Free-energy penalty of an off-period lamella

A lamellar diblock copolymer has a natural period D₀, at which its free energy per chain takes its least value F₀. A flat film with lamellae parallel to the substrate holds a whole number of half-periods, so its thickness imposes a period D that can differ from D₀. We derive the cost of this difference in the strong-segregation model, convert it into an energy per unit film area and a thickness window, and evaluate it for a model of a polystyrene-block-poly(2-vinylpyridine) film, PS-b-P2VP.

Premises and conventions

The temperature is T, Boltzmann's constant is k, and z is the coordinate normal to the layers. The period D comprises one complete A layer and one complete B layer.

Premise 1, chains. The melt consists of identical AB diblocks of N segments, with m = N/2 segments in each block. Both kinds of segment have volume v and statistical length b. The melt is incompressible, so each chain occupies the volume Nv.

Premise 2, elasticity. The chains are Gaussian: the end-to-end distance of a run of Δs segments has variance b²Δs/3 along each axis. By Boltzmann's relation, holding the z component of that distance at Δz costs the free energy 3kT(Δz)²/(2b²Δs).

Premise 3, contact energy. Where A segments have volume fraction φ, contacts between unlike segments cost (kT/v)χφ(1 − φ) per unit volume. The Flory–Huggins parameter χ is positive and refers to the segment volume v.

Premise 4, strong segregation. We take χN ≫ 1, with pure A and B layers separated by interfaces much thinner than the layers. The junction of each chain lies on an interface. The free energy per chain F is the sum of an interfacial term, calculated with the tension between infinitely long A and B chains, and a stretching term, calculated for the chain paths that minimize it. Fluctuations about those paths and the entropy of placing junctions and chain ends are left out of the model. The zero of F is the state of pure, unstretched blocks without an interface.

Premise 5, layers. The layers are flat, and chains can redistribute along and between the interfaces. The blocks attached to an interface fill the space up to the mid-plane of the adjoining layer and do not cross it.

Step 1. Interfacial area per chain

Cut the stack at the mid-plane of every layer. Each resulting slab, which we call a leaflet, has thickness D/2 and contains one interface. Because the two blocks have equal volumes, the A blocks fill a height

h = D/4

on one side of that interface, and the B blocks fill the same height on the other side.

Let a be the interfacial area per chain. The leaflet volume belonging to one chain is aD/2, and incompressibility sets this equal to Nv. Therefore

a = 2Nv/D.  (1)

A longer period thus gives each chain less interface but makes its blocks reach farther. Steps 2 and 3 put a free energy on each of these effects.

Step 2. Interfacial free energy

Across an interface, φ(z) rises from 0 to 1. For infinitely long Gaussian chains, Lifshitz's formula gives the conformational free energy of a nonuniform species as (kT/v)(b²/6)φ′²/(4φ) per unit volume, where φ′ = dφ/dz. The B species contributes the same expression with 1 − φ in place of φ. Since 1/φ + 1/(1 − φ) = 1/[φ(1 − φ)], adding both to the contact energy gives the tension

γ = (kT/v) ∫ { (b²/6)φ′²/[4φ(1 − φ)] + χφ(1 − φ) } dz,  (2)

where the integral runs over all z and φ(z) is the profile that minimizes it.

To find the minimum, define

X = (b/2)φ′/√[6φ(1 − φ)],  Y = √[χφ(1 − φ)].

The integrand is X² + Y² = (X − Y)² + 2XY. In the cross term the factors φ(1 − φ) cancel, leaving 2XY = b√(χ/6) φ′. The integral of φ′ is 1 for any profile that runs from 0 to 1, so the cross term contributes b√(χ/6) regardless of the shape. The square (X − Y)² cannot be negative, and it vanishes when

φ′ = (2√(6χ)/b) φ(1 − φ).

This equation is solved by

φ(z) = ½[1 + tanh(2z/w)],  w = 2b/√(6χ),  (3)

which defines the interface width w. The minimum of equation (2) is then

γ = (kT/v) b√(χ/6).  (4)

The tension does not contain D. Multiplying it by the area in equation (1) gives the interfacial free energy per chain,

F_int = γa = 2γNv/D.  (5)

Step 3. Stretching free energy

Describe one block by its path z(s), the distance of segment s from the interface. The index s runs from 0 at the junction to m at the free end, so z(0) = 0. Summing the cost in premise 2 along the path gives

F_block = (3kT/2b²) ∫₀ᵐ (dz/ds)² ds.  (6)

We need the least average of this quantity over all blocks, subject to the condition that their segments fill 0 < z < h uniformly. We first derive a lower bound and then construct a set of paths that reaches it.

Expand the path in the modes sin(qⱼs), with qⱼ = (2j − 1)π/N and j = 1, 2, 3, …, all of which vanish at the junction. With coefficients cⱼ, orthogonality gives

∫₀ᵐ z² ds = (m/2) Σ cⱼ²,  ∫₀ᵐ (dz/ds)² ds = (m/2) Σ qⱼ²cⱼ².

The smallest qⱼ is π/N, so

∫₀ᵐ (dz/ds)² ds ≥ (π/N)² ∫₀ᵐ z² ds.  (7)

Equality holds for a path made of the lowest mode alone,

z(s) = z₀ sin(πs/N),  (8)

where z₀ is the position of the free end.

Uniform filling fixes the average of the right side of inequality (7). The mean of z² over a uniformly filled slab is h²/3, so the integral of z² along a block averages to mh²/3. The average of equation (6) is therefore at least

(3kT/2b²)(π/N)²(mh²/3) = π²kTh²/(8mb²).  (9)

To reach this bound, give every block a path of the form (8) and distribute the free ends over 0 < z₀ < h with the normalized probability density

g(z₀) = z₀/[h√(h² − z₀²)].

A block that ends at z₀ places ds/dz = (N/π)/√(z₀² − z²) segments per unit height at each z below z₀. Averaging over the blocks that reach the height z gives

(N/πh) ∫ z₀ dz₀/√[(h² − z₀²)(z₀² − z²)],

with z₀ running from z to h. The substitution z₀² = z² + (h² − z²)sin²θ turns the integral into ∫dθ from 0 to π/2. The average is thus m/h segments per unit height, independent of z. These paths fill the slab uniformly and satisfy inequality (7) as an equality, so expression (9) is the required minimum.

A chain has two blocks, each with m = N/2 and h = D/4. Its stretching free energy is

F_el = 2π²kT(D/4)²/[8(N/2)b²] = (π/4)²kTD²/(2Nb²).  (10)

Step 4. The natural period

Adding equations (5) and (10) gives

F(D) = KD² + C/D,  K = (π/4)²kT/(2Nb²),  C = 2γNv.  (11)

In a bulk melt the number of chains is fixed and the period is free, so equilibrium minimizes F. The derivative dF/dD = 2KD − C/D² vanishes at

D₀³ = ½C/K = 2(4/π)²γvN²b²/(kT).  (12)

The second derivative, 2(K + C/D³), is positive for every D > 0, so this is the single minimum.

Equation (12) can be rewritten as C/D₀ = 2KD₀². At the natural period the interfacial term is therefore twice the stretching term. With F₀ = F(D₀),

KD₀² = F₀/3,  C/D₀ = 2F₀/3.  (13)

Inserting C = 2γNv into the second relation gives

F₀ = 3γNv/D₀.  (14)

Substituting the tension (4) into equations (12) and (14) expresses both results in molecular parameters:

D₀ = [2(4/π)²/√6]^(1/3) b χ^(1/6) N^(2/3) = 1.098 b χ^(1/6) N^(2/3),  (15)

F₀ = (3/4)(π²χN/3)^(1/3) kT = 1.115 (χN)^(1/3) kT.  (16)

Equations (3) and (15) make w/D₀ proportional to (χN)^(−2/3), so the thin interface of premise 4 is consistent with taking χN large.

Step 5. The penalty for an imposed period

Write λ = D/D₀. The two terms of equation (11) become KD₀²λ² and (C/D₀)/λ. Equation (13) then gives

F/F₀ = (1/3)(D/D₀)² + (2/3)(D₀/D).  (17)

The molecular parameters enter through D₀ and F₀, while the weights 1/3 and 2/3 follow from the powers of D in equation (11).

The penalty per chain is ΔF = F − F₀. Putting the terms over a common denominator and factoring,

ΔF/F₀ = (λ³ − 3λ + 2)/(3λ) = (λ − 1)²(λ + 2)/(3λ).

Define the period strain e = (D − D₀)/D₀, positive for a stretched period and negative for a compressed one. Then λ = 1 + e, and

ΔF = F₀e²(3 + e)/[3(1 + e)].  (18)

To see what happens at small strain, expand the two terms of equation (17) separately, for |e| < 1:

stretching: (1/3)(1 + e)² = 1/3 + (2/3)e + (1/3)e²,

interface: (2/3)/(1 + e) = 2/3 − (2/3)e + (2/3)e² − (2/3)e³ + …

The linear terms cancel, because D₀ is the minimum. The quadratic coefficients add to 1. Hence ΔF = F₀[e² − (2/3)e³ + …], and to second order in the strain

ΔF ≈ F₀e².  (19)

Dividing equation (19) by equation (18) gives the relative error of the quadratic form:

F₀e²/ΔF − 1 = 2e/(3 + e).  (20)

The quadratic form thus overestimates the cost of stretching and underestimates the cost of compression. It follows that compressing the period by a given fraction costs more than stretching it by the same fraction. Equations (17) to (20) hold under premises 1 to 5, which require the imposed layer thickness D/2 to remain much larger than w.

Step 6. From film thickness to period strain

Two more premises describe the film.

Premise 6, boundaries. The film has thickness t and its lamellae are parallel to the substrate. Each of its two boundaries is covered by one specified block and closes a leaflet as a mid-plane does. The boundaries add a free energy per unit area that does not depend on t or D.

Premise 7, flatness. The thickness is the same everywhere in the film. Step 8 relaxes this premise.

The film then consists of a whole number p of leaflets. Each leaflet has A on one face and B on the other, and neighbors meet with like faces. The number p is therefore even if the same block covers both boundaries and odd if different blocks cover them.

A leaflet of thickness ℓ has period 2ℓ and holds ℓ/(Nv) chains per unit area. By equation (11), its free energy per unit area is

[ℓ/(Nv)] F(2ℓ) = γ + 4Kℓ³/(Nv).

This is a convex function of ℓ. By Jensen's inequality, the sum over p leaflets of fixed total thickness is least when all have the same thickness. The strain is consequently uniform through the film, with

D = 2t/p,  e = t/L(p) − 1,  L(p) = pD₀/2.  (21)

Here L(p) is the matched thickness, at which p leaflets have their natural period.

The film holds t/(Nv) chains per unit area, so its excess free energy per unit area is ΔG = tΔF/(Nv). Insert t = (1 + e)pD₀/2, take ΔF from equation (18), and use F₀/(Nv) = 3γ/D₀ from equation (14). The factor 1 + e cancels, leaving

ΔG = (3/2)pγe²(1 + e/3).  (22)

For a thickness error δt = t − L(p), the strain is e = 2δt/(pD₀). To second order,

ΔG ≈ 6γ(δt)²/(pD₀²).  (23)

At this order a given thickness error costs less in a thicker stack, in inverse proportion to the number of leaflets that share it.

A limit on the penalty translates into a thickness window. If we require ΔF ≤ εkT for a chosen dimensionless budget ε, equations (19) and (21) give, to second order,

|δt| ≤ L(p)√(εkT/F₀).  (24)

Step 7. Which stack has the lower free energy

The boundaries fix the parity of p, so p changes in steps of 2. A thickness between L(p) and L(p + 2) can be filled by p stretched leaflets or by p + 2 compressed ones. Any other permitted number lies farther from the natural period on one of these two sides and costs more, because F rises steadily on each side of D₀.

The two candidates have the same number of chains and the same boundaries, so we compare their values of F. With x = 2t/D₀ and r = p + 2, equation (17) makes them equal when

x²/p² + 2p/x = x²/r² + 2r/x.

Multiplying by x and collecting terms gives x³(r² − p²)/(p²r²) = 2(r − p), so x³ = 2p²r²/(p + r). The crossover thickness is

t* = (D₀/2)[p²(p + 2)²/(p + 1)]^(1/3).  (25)

Below t* the stretched stack has the lower free energy, and above t* the compressed stack does. Across the interval the penalty of the first rises and that of the second falls, so the equilibrium penalty per chain of a flat film peaks at t*. Since p(p + 2) < (p + 1)², the crossover lies below the midpoint (p + 1)D₀/2 of the two matched thicknesses.

Step 8. Relief by terraces

Now let the top surface deform, and leave the energy of step edges out of the model. The film can divide into terraces of thicknesses L(p) and L(p + 2), which differ by D₀ and have the same blocks at their boundaries. If the thicker terraces cover an area fraction f, conservation of volume requires t = (1 − f)L(p) + fL(p + 2), or

f = [t − L(p)]/D₀.  (26)

Every chain in this state is at the natural period. Equation (18) shows that no state has a negative penalty, so the terraced film is a minimum of the free energy. The free energy released per unit area on terracing is the whole of ΔG in equation (22).

Numerical illustration: a model PS-b-P2VP film

Let A stand for PS and B for P2VP. The assumed parameters of the model are N = 1000 segments in two equal blocks, b = 0.7 nm, v = 0.2 nm³ and χ = 0.1. We also assume that P2VP covers the substrate and PS covers the top surface, which makes p odd. The results below belong to this model and are not measured properties of the polymer. The film is annealed at T = 450 K and has thickness t = 85 nm.

The segregation strength is χN = 100. Equations (4), (15) and (16) give

γ = 2.81 mJ/m²,  D₀ = 52.4 nm,  F₀ = 5.18 kT.

The interface width from equation (3) is w = 1.81 nm, which is 6.9% of the natural layer thickness D₀/2.

The matched thicknesses on either side of t are L(3) = 78.5 nm and L(5) = 130.9 nm. Equation (25) puts the crossover at t* = 100.3 nm. The film is thinner than this, so its flat equilibrium state has three stretched leaflets. The thickness error is δt = 6.46 nm, the imposed period is D = 56.7 nm, and the strain is e = 0.0822.

Equation (18) gives the penalty per chain,

ΔF = 0.0332 kT.

The quadratic form (19) gives 0.0350 kT, which is higher by 5.3%, as equation (20) requires. The competing stack of five leaflets would be compressed by 35.1% and would cost 0.866 kT per chain.

The penalty curves for three and five leaflets cross at t* = 100.3 nm, where the equilibrium penalty of a flat film peaks at 0.34 kT per chain. The figure plots equation (18) and its quadratic form (19) against the thickness for both stacks, with D₀ = 52.4 nm and F₀ = 5.18 kT held fixed. Each penalty vanishes at its matched thickness, L(3) or L(5), and the quadratic form lies above the full result on the stretched side and below it on the compressed side.

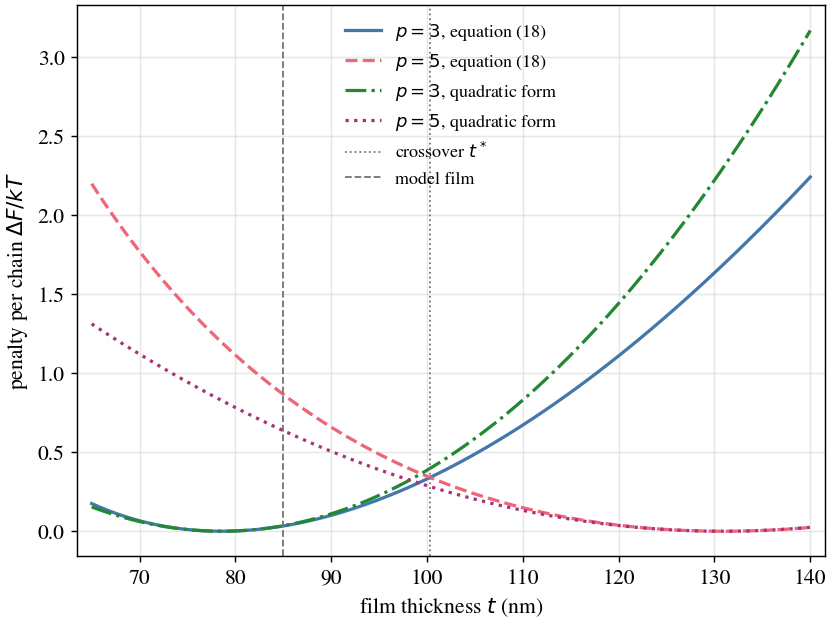

By equation (22), the excess free energy per unit area is ΔG = 0.0877 mJ/m². A square patch of side 100 nm contains 4250 chains and carries a total penalty of 141 kT. The penalty is thus less than a tenth of kT for one chain but more than a hundred times kT for the patch. If the top surface can deform, the film releases this free energy by forming terraces of step height D₀, and by equation (26) the thicker terraces cover 12.3% of the area.

Finally, choose a budget of ε = 0.01 for the flat film. Equation (24) allows a thickness error of ±3.45 nm about L(3). Solving equation (18) for the same budget, without the quadratic approximation, gives a window from 75.1 nm to 82.0 nm. The 85 nm film lies above this window and must be thinned by at least 3.0 nm to meet the budget with three leaflets.